# Fluctuation-induced first-order transition of a type-I superconductor

## 0. Model, conventions, result

Bulk superconductor, no applied field, SI units. Pair charge $q$ with $|q|=2e$, pair mass $m_*$, flux quantum $\Phi_0=2\pi\hbar/|q|$. Ginzburg-Landau free energy:

$$F=\int d^3r\left[a|\psi|^2+\frac b2|\psi|^4+\frac{1}{2m_*}|(-i\hbar\nabla-q\mathbf A)\psi|^2+\frac{(\nabla\times\mathbf A)^2}{2\mu_0}\right],\qquad b>0 .$$

- $\rho=|\psi|$, and $f$ is the free energy per volume relative to $\rho=0$.
- The screening length at given $\rho$ is $\lambda$, with $\lambda^{-2}=\mu_0q^2\rho^2/m_*$.
- In mean field for $a<0$, $\xi^2=\hbar^2/(2m_*|a|)$ and $\rho^2=|a|/b$. Hence $\kappa=\lambda/\xi$ obeys
$$\kappa^2=\frac{2m_*^2b}{\mu_0q^2\hbar^2}.$$

**Result, part 1.** For uniform $\psi$, the thermal magnetic field adds
$$\Delta f=-\frac{k_BT}{6\pi\lambda^3}=-C\rho^3,\qquad C=\frac{k_BT}{6\pi}\left(\frac{\mu_0q^2}{m_*}\right)^{3/2},$$
apart from a term in $\rho^2$ that shifts $a$. The transition is then first order.

**Result, part 2.** For $N$ complex components in $4-\epsilon$ dimensions, a fixed point with nonzero charge exists at one loop for $N>N_c$, where $N_c=90+24\sqrt{15}$, that is 182.95.

For part 2, divide $F$ by $k_BT$ and rescale the fields. With $D_i=\partial_i-igA_i$ and $n=\sum_a|\phi_a|^2$ the weight is $e^{-S}$,

$$S=\int d^dx\left[\sum_{a=1}^N|D_i\phi_a|^2+r\,n+\frac u2n^2+\frac14F_{ij}F_{ij}\right].$$

For $N=1$, $d=3$ this is the superconductor, with $n=\hbar^2\rho^2/(2m_*k_BT)$ and $g^2=\mu_0q^2k_BT/\hbar^2$. The photon mass squared $2g^2n$ then equals $\lambda^{-2}$.

The wavenumber cutoff is $\Lambda$, lowered as $\Lambda e^{-l}$. Dimensionless couplings at the running cutoff are
$$\alpha=\frac{g^2\Lambda^{-\epsilon}}{8\pi^2},\qquad w=\frac{u\Lambda^{-\epsilon}}{8\pi^2}.$$
Loop coefficients are taken at $d=4$ and $r=0$, which gives the leading order in $\epsilon$.

## 1. Route A: sum over wavevectors

### A1. The cubic term

Take $\nabla\cdot\mathbf A=0$ and uniform $\psi$. The part of $F$ that contains $\mathbf A$ is

$$F_A=\frac1{2\mu_0}\int d^3r\left[(\nabla\times\mathbf A)^2+\lambda^{-2}\mathbf A^2\right].$$

Each wavevector carries two transverse polarisations with stiffness proportional to $k^2+\lambda^{-2}$. A Gaussian integral gives $\tfrac12k_BT\ln(k^2+\lambda^{-2})$ per polarisation and wavevector, up to terms without $\lambda$. Subtract the value at $\rho=0$ and write $m=1/\lambda$:

$$\Delta f=k_BT\int_{k<\Lambda}\frac{d^3k}{(2\pi)^3}\ln\left(1+\frac{m^2}{k^2}\right)=\frac{k_BT}{2\pi^2}\int_0^\Lambda dk\,k^2\ln\left(1+\frac{m^2}{k^2}\right).$$

Integration by parts:

$$\int_0^\Lambda dk\,k^2\ln\left(1+\frac{m^2}{k^2}\right)=\frac{\Lambda^3}{3}\ln\left(1+\frac{m^2}{\Lambda^2}\right)+\frac{2m^2}{3}\left(\Lambda-m\arctan\frac\Lambda m\right).$$

For $\Lambda/m\to\infty$ the right side is $m^2\Lambda-\pi m^3/3$ plus terms that vanish. Therefore

$$\Delta f=\frac{k_BT\Lambda}{2\pi^2\lambda^2}-\frac{k_BT}{6\pi\lambda^3}.$$

The first term is proportional to $\rho^2$. Absorb it in $a$. The second is $-C\rho^3$.

### A2. The transition

With the shifted $a$, complete the square:

$$f=a\rho^2-C\rho^3+\frac b2\rho^4=\rho^2\left[a-\frac{C^2}{2b}+\frac b2\left(\rho-\frac Cb\right)^2\right].$$

- For $a>C^2/(2b)$, $f>0$ at every $\rho>0$: the normal state has the lowest $f$.
- For $a<C^2/(2b)$, $f<0$ at $\rho=C/b$: the ordered state has the lowest $f$.
- At $a_1=C^2/(2b)$, $f$ vanishes at $\rho=0$ and at $\rho_1=C/b$.

The order parameter jumps from $0$ to $\rho_1$ while $a$ is still positive. The transition is first order.

The order parameter $\rho$, in units of $\rho_1$, is varied along the horizontal axis, and $f/(b\rho_1^4)$ is plotted with $a$ held at $9a_1/8$, $a_1$ and $7a_1/8$. At $a_1$ the curve returns to zero at $\rho_1$ after passing over a barrier. For the larger $a$ it stays above zero at every $\rho>0$ shown, and for the smaller $a$ the minimum at nonzero $\rho$ lies below zero.

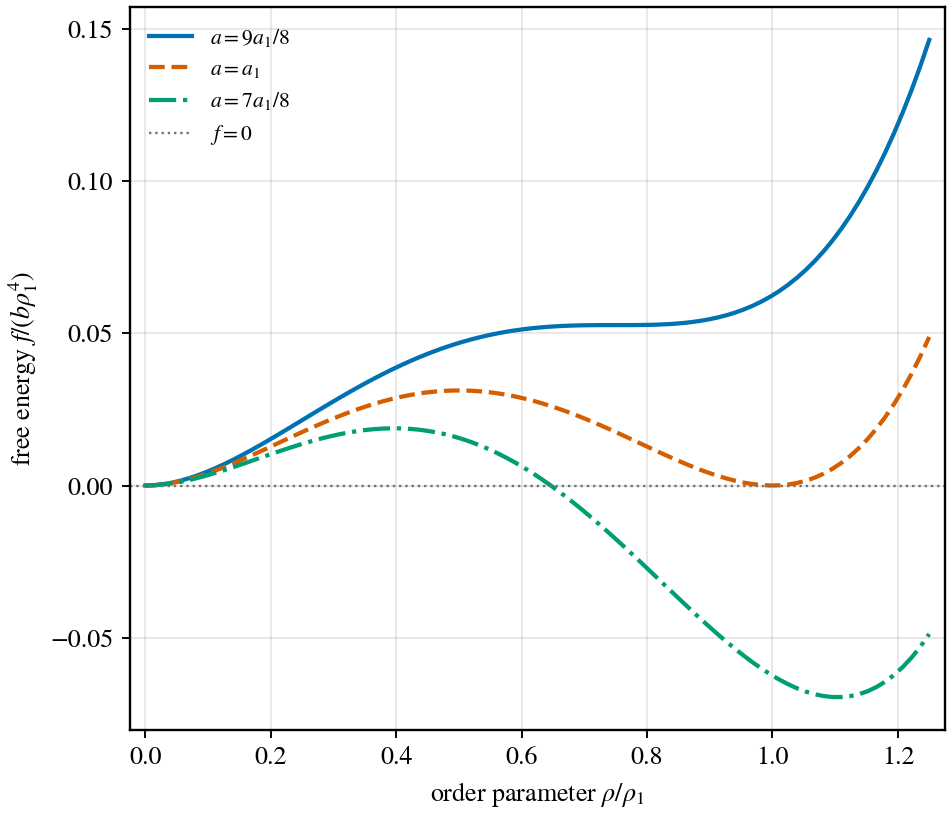

### A3. Charged fixed point from shell integrals

Integrate out $\Lambda e^{-dl}<k<\Lambda$, with $\partial_iA_i=0$. In four dimensions the shell gives
$$\int\frac{d^4k}{(2\pi)^4}\frac1{k^4}=\frac{dl}{8\pi^2}.$$

**Quartic coupling.** Take $\phi$ uniform. The mixed term between photon and phase is $A_i$ times a gradient, so it integrates to zero. The masses squared are

- $3un$ for one amplitude mode,
- $un$ for $2N-1$ other scalar modes,
- $2g^2n$ for three photon polarisations.

The $n^2$ part of $\tfrac12\sum\ln(k^2+M^2)$ is $-\tfrac14k^{-4}\sum M^4$. Its sum is
$$9u^2n^2+(2N-1)u^2n^2+12g^4n^2=2\left[(N+4)u^2+6g^4\right]n^2 .$$
Comparison with $un^2/2$ gives
$$\delta u=-\left[(N+4)u^2+6g^4\right]\frac{dl}{8\pi^2}.$$

**Gradient term.** One-photon exchange adds to the coefficient of $|\phi(p)|^2$

$$\Sigma(p)=-4g^2\int\frac{d^4k}{(2\pi)^4}\,\frac{p^2-(p\cdot k)^2/k^2}{k^2(k+p)^2}.$$

The numerator is already of order $p^2$, so set $p=0$ in the denominator. The angular average of the numerator in four dimensions is $\tfrac34p^2$. The gradient term is multiplied by
$$Z=1-3g^2\frac{dl}{8\pi^2}.$$
Restoring its unit coefficient divides $u$ by $Z^2$, which adds $6g^2u\,dl/8\pi^2$.

**Charge.** The scalar loop adds $\tfrac12A_i\Pi_{ij}A_j$ to $S$. Gauge invariance requires $\Pi_{ij}=(p^2\delta_{ij}-p_ip_j)\Pi$, so the $p_ip_j$ part suffices. The term with two $|\phi|^2A^2$ legs has no such part. The current-current term is

$$-Ng^2\int\frac{d^4k}{(2\pi)^4}\frac{(2k+p)_i(2k+p)_j}{k^2(k+p)^2}.$$

Combine the denominators with a Feynman parameter $x$ and shift $k\to k-xp$. The $p_ip_j$ part of the numerator becomes $(1-2x)^2p_ip_j$. At leading order
$$\Pi=Ng^2\int_0^1dx\,(1-2x)^2\,\frac{dl}{8\pi^2}=\frac{Ng^2}{3}\frac{dl}{8\pi^2}.$$
The field energy is multiplied by $1+\Pi$, so $g^2$ is divided by $1+\Pi$.

**Flow.** Both $u$ and $g^2$ have dimension $\epsilon$ in wavenumber. Hence

$$\frac{d\alpha}{dl}=\alpha\left(\epsilon-\frac N3\alpha\right),\qquad \frac{dw}{dl}=\epsilon w+6\alpha w-(N+4)w^2-6\alpha^2 .$$

A charged fixed point has $\alpha_*=3\epsilon/N$ and

$$(N+4)w^2-\epsilon\left(1+\frac{18}{N}\right)w+\frac{54\epsilon^2}{N^2}=0 .$$

Real roots need
$$(N+18)^2\ge6^3(N+4).$$
For positive $N$ this means $N\ge N_c=90+24\sqrt{15}$. The roots are then positive, because their sum and product are. Since $N_c$ is no integer, the condition on the number of components is $N>N_c$, and the smallest such number is 183. The superconductor, $N=1$, has no charged fixed point at this order.

## 2. Route B: real-space response and local expansion

### B1. The cubic term from a test current

Differentiate the free energy with respect to the coefficient $s=\lambda^{-2}$ in $F_A$:

$$\frac{\partial\Delta f}{\partial s}=\frac{\langle\mathbf A^2\rangle}{2\mu_0}.$$

The fluctuation $\langle\mathbf A^2\rangle$ follows from a static response. Add a source $-\int\mathbf J\cdot\mathbf A$ to $F_A$. For a Gaussian weight,

$$\langle A_i(\mathbf r)A_j(0)\rangle=k_BT\,\frac{\delta\langle A_i(\mathbf r)\rangle}{\delta J_j(0)} .$$

The mean field obeys the London equation with the transverse part of the source:

$$(-\nabla^2+\lambda^{-2})\langle\mathbf A\rangle=\mu_0\mathbf J_\perp .$$

For a point source the response is $\mu_0G_{ij}$ with

$$G_{ij}=\delta_{ij}Y+\partial_i\partial_jW,\qquad Y=\frac{e^{-r/\lambda}}{4\pi r},\qquad W=\frac{\lambda^2(1-e^{-r/\lambda})}{4\pi r}.$$

Two checks establish this:

- Direct differentiation gives $\nabla^2W=-Y$, so $\partial_iG_{ij}=\partial_j(Y+\nabla^2W)=0$.
- $(-\nabla^2+\lambda^{-2})W=Y+\lambda^{-2}W=1/(4\pi r)$. The operator therefore turns $G_{ij}$ into $\delta_{ij}\delta(\mathbf r)+\partial_i\partial_j(1/4\pi r)$, the transverse delta function.

The trace is $G_{ii}=3Y+\nabla^2W=2Y$. Thus

$$\langle\mathbf A(\mathbf r)\cdot\mathbf A(0)\rangle=\frac{\mu_0k_BT}{2\pi}\frac{e^{-r/\lambda}}{r}=\frac{\mu_0k_BT}{2\pi}\left(\frac1r-\frac1\lambda+O(r)\right).$$

Regularise $\langle\mathbf A^2\rangle$ by a separation $r_0\ll\lambda$ and drop terms that vanish with $r_0$:

$$\frac{\partial\Delta f}{\partial s}=\frac{k_BT}{4\pi}\left(\frac1{r_0}-\sqrt s\right).$$

Integrate from $s=0$, where $\rho=0$:

$$\Delta f=\frac{k_BT}{4\pi r_0\lambda^2}-\frac{k_BT}{6\pi\lambda^3}.$$

The cutoff term again shifts $a$. The cubic term does not depend on $r_0$.

### B2. The transition from the equation of state

Use $\nu=\rho^2$ as the variable. The condition $\partial f/\partial\nu=0$ reads

$$E(\nu)=a+b\nu-\frac32C\sqrt\nu=0 .$$

Equal free energy of the states $\nu=0$ and $\nu=\nu_1$ is an equal-area condition:

$$\int_0^{\nu_1}E\,d\nu=0\quad\Rightarrow\quad a+\frac b2\nu_1-C\sqrt{\nu_1}=0 .$$

Subtract this from $E(\nu_1)=0$: $\tfrac b2\nu_1=\tfrac12C\sqrt{\nu_1}$. Hence $\sqrt{\nu_1}=C/b$ and $a_1=C^2/(2b)$. At $a_1$ the other zero of $E$ lies at $\sqrt\nu=C/(2b)$. Between the two zeros $E<0$, and below the smaller one $E>0$. The smaller zero is thus a barrier between two coexisting minima, and its height is $b\rho_1^4/32$.

### B3. Charged fixed point from the heat kernel

For real fluctuations with action $\tfrac12\Phi(-D^2+M)\Phi$ in flat four-dimensional space without boundary, the second Seeley-DeWitt coefficient gives the logarithmic change of the Lagrangian, up to total derivatives:

$$\delta\mathcal L=-\frac{dl}{32\pi^2}\,\mathrm{tr}\left(M^2+\frac16\Omega_{ij}\Omega_{ij}\right),\qquad\Omega_{ij}=[D_i,D_j].$$

**Scalar background.** Let $\phi_1=(v(x)+\sigma+i\pi)/\sqrt2$, with real $v$, and let $a_i$ be the photon fluctuation. Add the gauge-fixing term $\tfrac12(\partial_ia_i-gv\pi)^2$ and its Faddeev-Popov determinant. The mixed terms then combine as

$$ga_i\pi\,\partial_iv-gva_i\partial_i\pi-gv\pi\,\partial_ia_i\;\to\;2g\,a_i\pi\,\partial_iv$$

after an integration by parts. The entries of $M$ are

| fluctuation | number | entry of $M$ |
|---|---|---|
| $a_i$ | 4 | $g^2v^2$ |
| $\sigma$ | 1 | $3uv^2/2$ |
| $\pi$ | 1 | $uv^2/2+g^2v^2$ |
| other scalars | $2N-2$ | $uv^2/2$ |
| mixing of $a_i$ and $\pi$ | – | $2g\,\partial_iv$ |

The gauge function changes under a gauge transformation by $(\partial^2-g^2v^2)\theta$. Its determinant counts as minus two real fields of mass squared $g^2v^2$. The total trace is

$$v^4\left[\frac{N+4}2u^2+ug^2+3g^4\right]+8g^2(\partial_iv)^2 .$$

Compare with $\mathcal L=\tfrac12(\partial_iv)^2+\tfrac u8v^4$:

$$Z=1-4g^2\frac{dl}{8\pi^2},\qquad\delta u=-\left[(N+4)u^2+2ug^2+6g^4\right]\frac{dl}{8\pi^2}.$$

Division by $Z^2$ adds $8g^2u\,dl/8\pi^2$. The net $ug^2$ coefficient is $8-2=6$.

**Photon background.** Set $v=0$ and keep a background $A_i$. Each of the $2N$ real scalar components contributes $-g^2F_{ij}F_{ij}$ to $\mathrm{tr}\,\Omega_{ij}\Omega_{ij}$. Hence

$$\delta\mathcal L=\frac{dl}{32\pi^2}\frac{2N}{6}g^2F_{ij}F_{ij}=\frac14F_{ij}F_{ij}\,\frac{Ng^2}{3}\frac{dl}{8\pi^2}.$$

**Threshold.** Follow the ratio $y=w/\alpha$. The terms in $\epsilon$ cancel:

$$\frac{dy}{dl}=-\alpha\left[(N+4)y^2-\frac{N+18}3y+6\right].$$

The minimum of the bracket over $y$ is

$$c=6-\frac{(N+18)^2}{36(N+4)} .$$

A fixed point with $\alpha\ne0$ requires $c\le0$, which is $(N+18)^2\ge6^3(N+4)$ and gives the same $N_c$. For $N<N_c$, $c>0$ and $dy/dl\le-c\alpha$. Since $\alpha$ tends to $3\epsilon/N$ from any positive start, $y$ falls below every bound: the one-loop flow runs away to negative quartic coupling.

## 3. Size of the jump in a model metal

Insert $\kappa^2$ into $\rho_1=C/b$. The screening length in the ordered state at coexistence is

$$\lambda_1=\frac{3\kappa^2\Phi_0^2}{4\pi\mu_0k_BT_*}.$$

Here $T_*$ is the temperature at which the shifted $a$ vanishes. Near it take $a=\hbar^2t/(2m_*\xi_0^2)$ with $t=(T-T_*)/T_*$, constant $b$, and $C$ evaluated at $T_*$. Then $a_1=b\rho_1^2/2$ gives

$$t_1=\frac{\kappa^2\xi_0^2}{2\lambda_1^2},\qquad Q=T_1\rho_1^2\frac{\partial a}{\partial T}=(1+t_1)\frac{\Phi_0^2}{8\pi^2\mu_0\xi_0^2\lambda_1^2},$$

with $T_1=T_*(1+t_1)$ and $Q$ the latent heat per volume.

A model type-I metal has the assumed values $\kappa$ = 0.01, $T_*$ = 1 K and $\xi_0$ = 1000 nm. It gives

- $\lambda_1$ = 5880 nm,
- $T_1-T_*$ = 1.44 × 10⁻⁶ K,
- $Q$ = 0.00124 J/m³.

The linear law for $a$, extended to $t=-1$ in mean field, defines a reference density $\rho_0^2=\hbar^2/(2m_*\xi_0^2b)$. The jump is $\rho_1^2/\rho_0^2=2t_1$, here 2.89 × 10⁻⁶. It lies below one thousandth, and in this sense the model's transition is weakly first order.

## 4. What each route assumes

**Common to parts A1, A2, B1 and B2**

- $\psi$ is uniform; its amplitude and phase fluctuations are left out.
- The magnetic fluctuations are classical and Gaussian, with local London screening.
- The cutoff length is short compared with $\lambda$.

The uniformity premise can be compared with the result. At coexistence $\partial^2f/\partial\rho^2=b\rho_1^2$, so the amplitude varies over $\xi_1=\sqrt2\,\lambda_1/\kappa$. In the model metal $\xi_1/\lambda_1$ = 141: the screening length is the shorter of the two.

**Route A alone**

- A1 uses a sharp wavenumber cutoff and the Gaussian partition function in the gauge $\nabla\cdot\mathbf A=0$.
- A3 uses the same transverse gauge, one-loop shell integrals, and gauge invariance of the polarisation.

**Route B alone**

- B1 uses the static response theorem and a short-distance separation $r_0$. It needs no logarithm of a determinant.
- B3 uses the Seeley-DeWitt expansion and a gauge condition that depends on the background. Its $Z$ and $\delta u$ differ from those of A3, while the flow of $w$ agrees.

**Common to A3 and B3**

- $\alpha$ and $w$ are small, of order $\epsilon$ at the fixed point, and one loop is kept.
- All $N$ components have the same charge and share the symmetric coupling $un^2/2$.

The value of $N_c$ belongs to leading order in $\epsilon$. The jump in three dimensions rests on parts A1, A2, B1 and B2; the absence of a charged fixed point for $N=1$ is a separate one-loop statement.